Adatom bond energy and critical point from coexistence data

The data

With the deposition flux off, two-dimensional islands in equilibrium coexist with a gas of adatoms on the terrace. The coverage of this gas carries information on the bond between adatoms. The following readings for Cu adatoms on Cu(001) were made for this exercise and rounded as data are.

T (K) | reading y (adatoms per million sites)
600 | 14
700 | 70
800 | 270
900 | 660
1000 | 1600

Expressed as a fraction of sites, each reading is y = Aθ₋ apart from noise. Here θ₋ is the gas coverage and A is an unknown calibration factor common to all readings. The errors in ln y are independent, with standard deviation σ = 0.05, rounding included. We seek the bond energy, the critical temperature and the coexistence curve, with their errors.

The model

Adatoms occupy a single layer on a rigid square lattice, with occupancies nᵢ = 0 or 1. Each nearest-neighbour pair lowers the energy by w > 0, independent of temperature, and there is no other interaction. Both phases are macroscopic. With the chemical potential μ measured from the energy of an isolated adatom, a configuration of N adatoms with energy E has

E − μN = −w Σ nᵢnⱼ − μ Σ nᵢ,

where the first sum counts each neighbour pair once. Substitute nᵢ = (1 + sᵢ)/2 with sᵢ = ±1. Since each site has four neighbours,

E − μN = −J Σ sᵢsⱼ − h Σ sᵢ + constant, with J = w/4 and h = w + μ/2.

This is the Ising ferromagnet. By the Lee–Yang theorem its phase transition requires h = 0, so coexistence lies at μ = −2w.

We take the Onsager–Yang solution for the infinite lattice as known. The critical temperature Tc satisfies sinh(2J/kTc) = 1, with k Boltzmann's constant. Below Tc the mean spin is ±m, with m⁸ = 1 − 1/sinh⁴(2J/kT). Writing x = w/(2kT), we obtain

kTc = w/[2 ln(1 + √2)] = 0.567 w,  (1)

θ± = (1 ± m)/2, with m = (1 − 1/sinh⁴x)^(1/8).  (2)

The upper branch θ₊ is the occupancy inside the islands. The branches meet at coverage 1/2 when T reaches Tc.

A first estimate

With u = exp(−w/kT) we have 1/sinh⁴x = 16u²/(1 − u)⁴, and (2) expands to

θ₋ = u² + 4u³ + …

At μ = −2w an isolated adatom costs 2w, which gives u². A dimer costs 3w and has two atoms and two orientations, which gives 4u³. Keeping the first term alone makes ln y a straight line against 1/kT with slope −2w. A least-squares line through the data yields w ≈ 0.305 eV.

Fitting the full curve

Define the sensitivity g = −∂ln θ₋/∂ln w. Because θ₋ depends on the ratio w/T, g also equals ∂ln θ₋/∂ln T. Differentiating (2) gives dm/dx = (1 − m⁸) coth x/(2m⁷), so

g = x (1 − m⁸) coth x/(4θ₋m⁷).  (3)

For a trial w, form r = ln y − ln θ₋ at each temperature. From here on, sums and averages ⟨…⟩ run over the five readings. The best calibration is ln A = ⟨r⟩, which leaves

χ² = Σ (r − ⟨r⟩)²/σ²

to be minimised. Since ∂r/∂ln w = g, the minimum satisfies

Σ d·r = 0, with d = g − ⟨g⟩.  (4)

Solving (4) numerically gives w = 0.298 eV and A = 1.36, with χ² = 2.9 for three degrees of freedom. The sensitivity falls from 11.6 at the lowest temperature to 7.42 at the highest. Its mean is ⟨g⟩ = 9.19, and its spread is measured by S = Σ d² = 11.0.

How the errors carry through

Let ln y be wrong by ε and the recorded temperature by δT. To first order about a perfect fit, r changes by

δr = ε − g δT/T + g δw/w.

Condition (4) requires Σ d·δr = 0. Because Σ d·g = S,

δw/w = −(1/S) Σ d·(ε − g δT/T).  (5)

An error ε common to all ln y, that is, a common factor in the readings, drops out, since Σ d = 0. Independent errors ε add in quadrature and give the standard deviation σ(w):

σ(w)/w = σ/√S = 1.5 %.

Thus σ(w) = 4.5 meV. The straight-line estimate lies 7.7 meV above the full fit, more than this random error.

For correct temperatures the calibration changes by δln A = ⟨ε⟩ + ⟨g⟩ δw/w. The two terms are uncorrelated, again because Σ d = 0, so

σ(ln A) = σ √(1/5 + ⟨g⟩²/S) = 0.14.

A thermometer that reads too high by a constant ΔT gives, from (5),

δw/w = (ΔT/S) Σ d·g/T.

An assumed offset of 10 K raises the inferred w by 8.5 meV. To keep this shift below σ(w), the offset must stay below 5.3 K.

Critical point and coexistence curve

By (1), Tc has the same relative error as w. With the random error alone,

w = 0.298 ± 0.004 eV and Tc = 1959 ± 30 K.

The assumed thermometer offset would add 56 K to Tc.

Equation (2) now predicts both branches without the factor A. By the definition of g, the relative standard deviation of the predicted θ₋ is g σ(w)/w to first order.

T (K) | θ₋ | θ₊ | relative error of θ₋ (%)
1200 | 0.0041 | 0.9959 | 10
1500 | 0.017 | 0.983 | 9.6
1800 | 0.062 | 0.938 | 13

These temperatures and Tc lie above the range of the data. The values therefore belong to the model, and rest on its premises of a single layer, a rigid lattice and a constant w.

Temperature runs from the range of the data up to Tc in the plot, which shows both branches of (2) on a logarithmic scale for w = 0.298 eV, together with the readings divided by A = 1.36. The readings end at 1000 K and cover only the dilute part of the gas branch, where θ₋ stays close to its leading term u². At higher temperatures θ₋ rises increasingly above u² and meets θ₊ at coverage 1/2 at Tc = 1959 K.

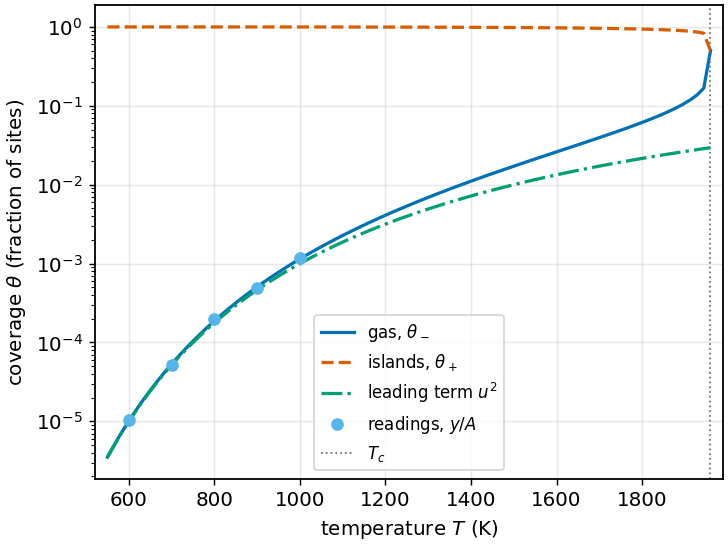

